\section*{Raster ripple of overlapping Gaussian scan lines: limits and scaling}

\subsection*{1. The model and its one control parameter}

A focused Ga$^+$ beam writes parallel lines at $y=np$, with $n$ any integer and $p$ the pitch, on a silicon test pad. Each line deposits $\lambda$ ions per unit length, uniformly along its length, with a Gaussian cross-profile of standard deviation $s$. Dose means incident ions per unit area, and the contributions of the lines add:
\begin{equation}
D(y)=\frac{\lambda}{\sqrt{2\pi}\,s}\sum_{n=-\infty}^{\infty}\exp\!\left[-\frac{(y-np)^2}{2s^2}\right].
\end{equation}

The beam size of 20 nm is taken as the full width at half maximum $w$. Setting the Gaussian to one half gives $w=2\sqrt{2\ln 2}\,s$, hence $s=$ 8.49 nm.

\textbf{Predict.} How many dimensionless numbers control the relative ripple?

The quantities $D,\lambda,s,p,y$ carry two independent dimensions, ion count and length, so they form three groups:
\begin{equation}
\frac{D\,p}{\lambda}=F\!\left(\frac{y}{p},\,r\right),\qquad r=\frac{p}{s}.
\end{equation}
Once the position $y/p$ is fixed at a peak or a valley, $r$ alone remains. The line dose $\lambda$ scales the whole profile and leaves the relative ripple unchanged, whether it is small or large.

\subsection*{2. From lines to harmonics}

\textbf{Predict.} $D$ has period $p$. What does its Fourier coefficient integral become when the sum over lines is inserted?

The integrals over one period, one for each line, join into a single integral of one Gaussian over the whole axis:
\begin{equation}
c_m=\frac1p\int_{-\infty}^{\infty}\frac{\lambda\,e^{-y^2/2s^2}}{\sqrt{2\pi}\,s}\cos\frac{2\pi m y}{p}\,dy=\frac{\lambda}{p}\,q^{m^2},\qquad q=e^{-2\pi^2/r^2}.
\end{equation}
Therefore
\begin{equation}
D(y)=\frac{\lambda}{p}\left[1+2\sum_{m=1}^{\infty}q^{m^2}\cos\frac{2\pi m y}{p}\right].
\end{equation}
The mean dose is $\lambda/p$, and the first harmonic has relative amplitude
\begin{equation}
A_1=2q=2\exp\!\left(-\frac{2\pi^2s^2}{p^2}\right).
\end{equation}

To find the extremes, use the Jacobi triple product, valid for $0<q<1$:
\begin{equation}
\frac{Dp}{\lambda}=\prod_{k=1}^{\infty}(1-q^{2k})\left(1+2q^{2k-1}\cos\frac{2\pi y}{p}+q^{4k-2}\right).
\end{equation}
Every factor is positive, and each one containing the cosine grows with it. The maximum thus lies on a line and the minimum midway between lines. Define the ripple $A$ as half the peak-to-valley difference divided by the mean. Even harmonics cancel in that difference, leaving
\begin{equation}
A=2\left(q+q^9+q^{25}+\dots\right).
\end{equation}

\subsection*{3. Small pitch or wide beam: $r\ll1$}

\textbf{Predict.} Is the leading relative correction to $A_1$ of order $q$, $q^3$ or $q^8$?

Factoring out $2q$ gives
\begin{equation}
A=2q\left(1+q^8+\dots\right),\qquad q^8=e^{-16\pi^2/r^2}.
\end{equation}
As $r\to0$, $q$ vanishes faster than any power of $r$, so the ripple has no power-law term in $p/s$. Its local exponent is
\begin{equation}
\frac{d\ln A_1}{d\ln p}=-\frac{d\ln A_1}{d\ln s}=\frac{4\pi^2}{r^2}.
\end{equation}
The exponent varies smoothly with $r$, so no threshold pitch exists. At $p=2s$, which is 17.0 nm here, $A_1$ is 1.44\,\%. At $p=s$ it is 5.35 × 10⁻⁷\,\%.

\subsection*{4. Large pitch or narrow beam: $r\gg1$}

\textbf{Predict.} Which fails first as isolated lines approach each other: the empty valley or the single-line peak?

Return to the sum over lines. On a line, the nearest neighbours are a distance $p$ away; in a valley they are $p/2$ away:
\begin{equation}
\frac{D(0)p}{\lambda}=\frac{r}{\sqrt{2\pi}}\left(1+2e^{-r^2/2}+\dots\right),\qquad
\frac{D(p/2)p}{\lambda}=\frac{r}{\sqrt{2\pi}}\left(2e^{-r^2/8}+\dots\right).
\end{equation}
The valley fills first. Half the difference is
\begin{equation}
A=\frac{r}{2\sqrt{2\pi}}\left(1-2e^{-r^2/8}+\dots\right).
\end{equation}
At fixed pitch, the ripple therefore grows as $1/s$ when $s\to0$. At fixed $s$, it grows linearly with $p$ when $p\to\infty$.

\subsection*{5. Where the crossovers lie}

\textbf{Predict.} Do the peak dose and the ripple cross over at the same pitch?

For the peak dose, the first correction is $2e^{-2\pi^2/r^2}$ in the harmonic series and $2e^{-r^2/2}$ in the line series. They are equal at
\begin{equation}
r_{\mathrm{peak}}=\sqrt{2\pi},
\end{equation}
where the peak of one isolated line equals the mean dose. This pitch is 21.3 nm, and there $A_1=2e^{-\pi}$, or 8.64\,\%.

For the ripple, the leading corrections have equal magnitude when $e^{-16\pi^2/r^2}=2e^{-r^2/8}$. Taking logarithms gives a quadratic in $r^2$ with one positive root:
\begin{equation}
r_{\mathrm{ripple}}^2=4\left[\ln2+\sqrt{(\ln2)^2+8\pi^2}\right].
\end{equation}
Here $r_{\mathrm{ripple}}=$ 6.20, a pitch of 52.6 nm. The answer is no: the ripple crosses over at a larger pitch.

The table compares both leading laws with the ripple $A$ from the sum over lines.

\begin{center}
\begin{tabular}{ccccc}
$p$ (nm) & $p/s$ & $2q$ & $A$ & $r/(2\sqrt{2\pi})$\\ \hline
10 & 1.18 & 1.31 × 10⁻⁶ & 1.31 × 10⁻⁶ & 0.235\\
15 & 1.77 & 0.00357 & 0.00357 & 0.352\\
20 & 2.35 & 0.0569 & 0.0569 & 0.470\\
40 & 4.71 & 0.821 & 0.822 & 0.939\\
60 & 7.06 & 1.35 & 1.40 & 1.41
\end{tabular}
\end{center}

At 40 nm the harmonic law is the closer one; at 60 nm the isolated-line law is.

The plot below shows the ripple $A$ from the sum over lines and both leading laws against $r=p/s$, the only parameter, for an unlimited set of lines. The full ripple follows the harmonic law to the left of the marked $r_{\mathrm{ripple}}$ and the straight isolated-line law to its right, passing smoothly from one to the other.

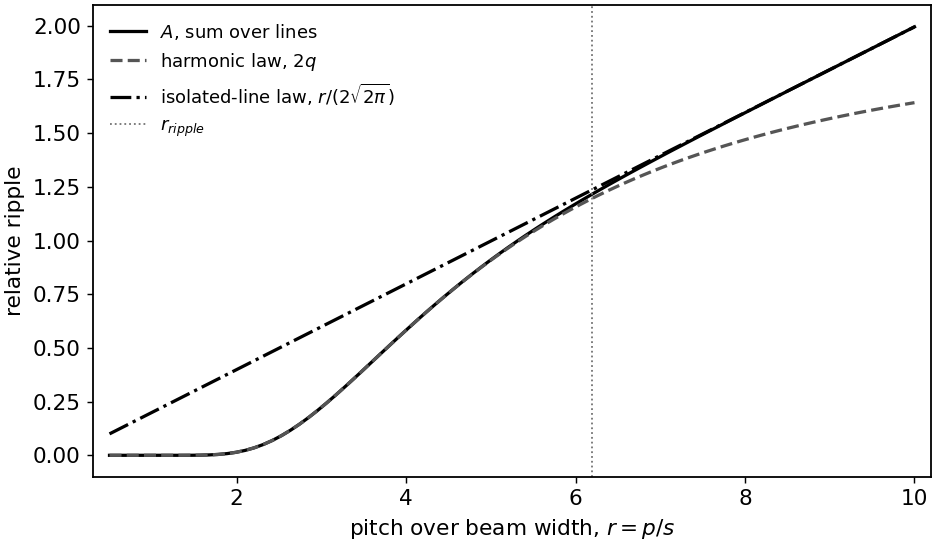

\subsection*{6. Choosing a pitch}

\textbf{Predict.} If the permitted ripple $\varepsilon$ falls a hundredfold, must the pitch fall a hundredfold?

Solving $A_1=\varepsilon$ for $0<\varepsilon<2$ gives
\begin{equation}
p_\varepsilon=\pi s\sqrt{\frac{2}{\ln(2/\varepsilon)}}.
\end{equation}
At this pitch $q=\varepsilon/2$, so the leading relative excess of $A$ over $\varepsilon$ is $(\varepsilon/2)^8$. For $\varepsilon=$ 1\,\% the pitch is 16.4 nm; for 0.01\,\% it is 12.0 nm. The pitch shrinks by a factor of 0.731, since the tolerance enters through the root of a logarithm.

If focus drift shrinks $s$ by a fraction $\delta$ at fixed $p_\varepsilon$, then
\begin{equation}
\frac{A_1'}{A_1}=\left(\frac{2}{\varepsilon}\right)^{1-(1-\delta)^2}.
\end{equation}
With $\varepsilon=$ 1\,\% and $\delta=$ 5\,\%, the ripple is multiplied by 1.68.

\subsection*{7. Finite pad and writing time}

The pad has a finite number of lines. Let the nearest missing line on each side be at least $d$ away. Because the Gaussian tail decreases, an integral bounds all missing lines after the first. The dose deficit relative to $\lambda/p$ then obeys
\begin{equation}
\Delta\le 2\left[\frac{r}{\sqrt{2\pi}}e^{-d^2/2s^2}+\frac12\,\mathrm{erfc}\frac{d}{\sqrt2\,s}\right].
\end{equation}
For $p=$ 20 nm and $d=$ 60 nm the bound is 2.90 × 10⁻¹¹, below every ripple in the table.

\textbf{Predict.} Does halving the pitch double the writing time at fixed mean dose $\Phi$?

For singly charged ions at current $I$ and line speed $v$, $\lambda=I/(ev)$. Since $\lambda=\Phi p$, the speed is $v=I/(e\Phi p)$. A square pad of side $W$ has $W/p$ lines. With one pass and no turnaround time,
\begin{equation}
T=\frac{W}{p}\,\frac{W}{v}=\frac{e\Phi W^2}{I}.
\end{equation}
The pitch cancels. For $I=$ 10⁻¹¹ A, $\Phi=$ 10¹⁵ cm$^{-2}$ and $W=$ 5000 nm, $T$ is 4.01 s. Halving the pitch from 20 nm to 10 nm raises the speed from 0.0312 to 0.0624 cm/s, while the ripple falls from 5.69\,\% to 1.31 × 10⁻⁴\,\%.